## Stress-neutral temperature of a silicon–fused silica bond

**Result.** Silicon (1) and fused silica (2) are joined flat and unstressed at uniform temperatures $T_1$ and $T_2$. Their in-plane expansion is isotropic, with constant coefficients $a_i=d\ln L_i/dT$ and $a_1\ne a_2$. The bond doesn't slip and deformation is elastic. At a common temperature $T$ the free mismatch strain, silicon minus silica, is

$$\varepsilon(T)=a_1(T-T_1)-a_2(T-T_2)=s\,(T-T^*),$$

$$s=a_1-a_2,\qquad T^*=\frac{a_1T_1-a_2T_2}{a_1-a_2}.$$

The pair is free of mismatch stress at $T^*$. If $a_1$, $T_1$, $s$ and $T^*$ are known and $a_2\ne0$, the silica parameters follow:

$$a_2=a_1-s,\qquad T_2=T_1-\frac{s\,(T^*-T_1)}{a_1-s}.$$

**Problem.** Find $a_2$, $T_2$ and $T^*$ from these mismatch strains, made for the exercise as if deduced from wafer curvature and rounded to the nearest ppm:

| $T$ (K) | $\varepsilon$ (ppm) |
|---|---|
| 300 | −244 |
| 320 | −204 |
| 340 | −161 |
| 360 | −118 |
| 380 | −78 |

The silicon was at $T_1=$ 400 K when joined. Its compiled coefficient at 293 K is $a_1=$ 2.6 ppm/K (Kaye and Laby Online, NPL), taken as constant here. The assumed standard errors are $u=$ 1 ppm for each strain, $u_1=$ 0.5 K for $T_1$ and $u_a=$ 0.05 ppm/K for $a_1$. All errors are independent with zero mean; the temperatures in the table are taken as free of error.

**Solution.** With means $\bar T,\bar\varepsilon$ over $N=5$ readings and $S=\sum_i(T_i-\bar T)^2$, the least-squares line has

$$s=\frac1S\sum_i(T_i-\bar T)\varepsilon_i,\qquad T^*=\bar T-\frac{\bar\varepsilon}{s}.$$

This gives $s=$ 2.09 ppm/K. The inferred model parameters and their standard errors are

- $a_2=$ 0.510 ppm/K, error 0.052 ppm/K;
- $T_2=$ 330.2 K, error 7.4 K;
- $T^*=$ 417.0 K, error 0.62 K.

**Proof of the result.** At joining both wafers have the same unstressed length $L_0$. If they were released, integration of $d\ln L_i=a_i\,dT$ would give $\ln(L_i/L_0)=a_i(T-T_i)$. The difference is $\varepsilon(T)$. At its zero the free lengths agree, so the bond imposes no mismatch stress. Setting $T=T^*$ gives $a_1(T^*-T_1)=a_2(T^*-T_2)$, which yields the formula for $T_2$.

At the zero of $\varepsilon(T)$ the free lengths agree: the plot shows this as the crossing of the free strains $\ln(L_i/L_0)$, drawn for silicon with $a_1=$ 2.6 ppm/K and $T_1=$ 400 K and for silica with the inferred $a_2=$ 0.510 ppm/K and $T_2=$ 330.2 K. Each line passes through zero at its own joining temperature, and the two meet at $T^*=$ 417.0 K, above both joining temperatures.

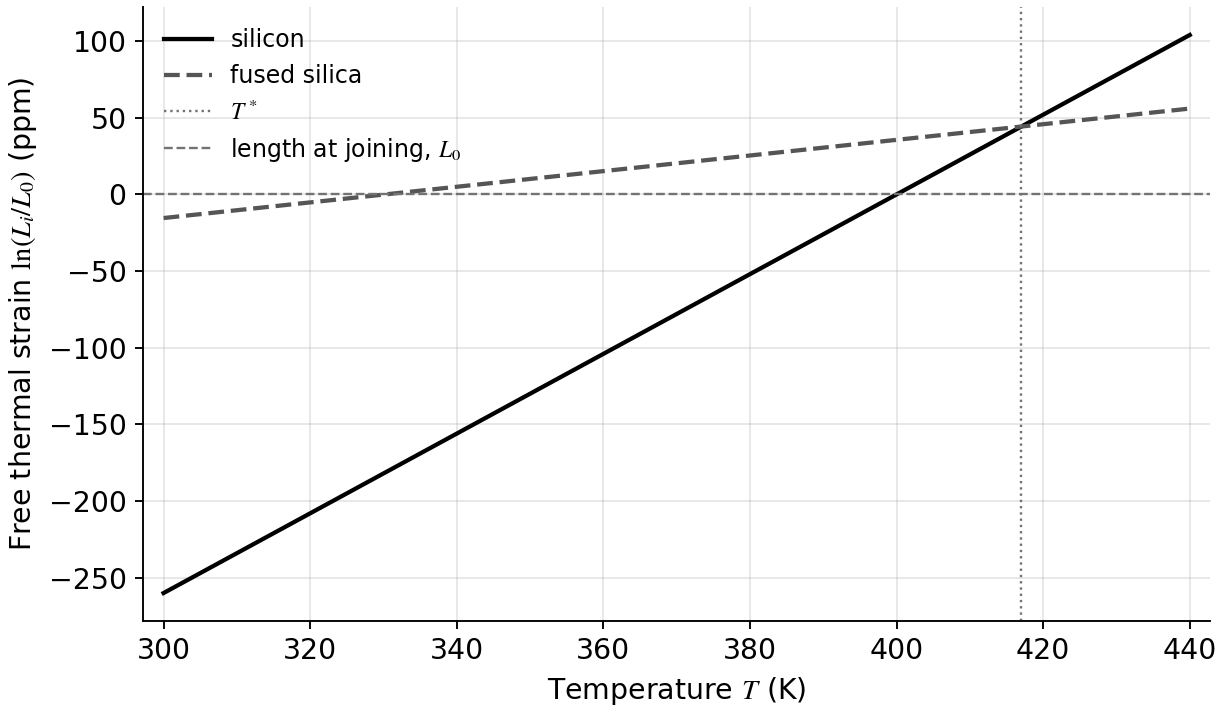

**Proof of the errors.** Since $\sum_i(T_i-\bar T)=0$, the errors of $\bar\varepsilon$ and $s$ are uncorrelated, with variances $u^2/N$ and $u^2/S$. Substituting $\bar\varepsilon=s(\bar T-T^*)$ gives

$$T_2=\bar T+\frac{\bar\varepsilon-a_1(\bar T-T_1)}{a_1-s}.$$

Its derivatives with respect to $\bar\varepsilon$, $s$, $T_1$ and $a_1$ are

$$\frac1{a_2},\quad \frac{T_2-\bar T}{a_2},\quad \frac{a_1}{a_2},\quad \frac{T_1-T_2}{a_2}.$$

To first order in the errors,

$$u^2(T_2)=\frac{1}{a_2^2}\left[u^2\left(\frac1N+\frac{(T_2-\bar T)^2}{S}\right)+a_1^2u_1^2+(T_1-T_2)^2u_a^2\right],$$

$$u^2(a_2)=\frac{u^2}{S}+u_a^2,\qquad u^2(T^*)=\frac{u^2}{s^2}\left[\frac1N+\frac{(T^*-\bar T)^2}{S}\right].$$

The strain readings, $T_1$ and $a_1$ contribute 0.93 K, 2.5 K and 6.8 K to the error of $T_2$, combined in quadrature. The silicon coefficient contributes most. The estimate of $T^*$ uses neither $a_1$ nor $T_1$, so their errors don't enter it.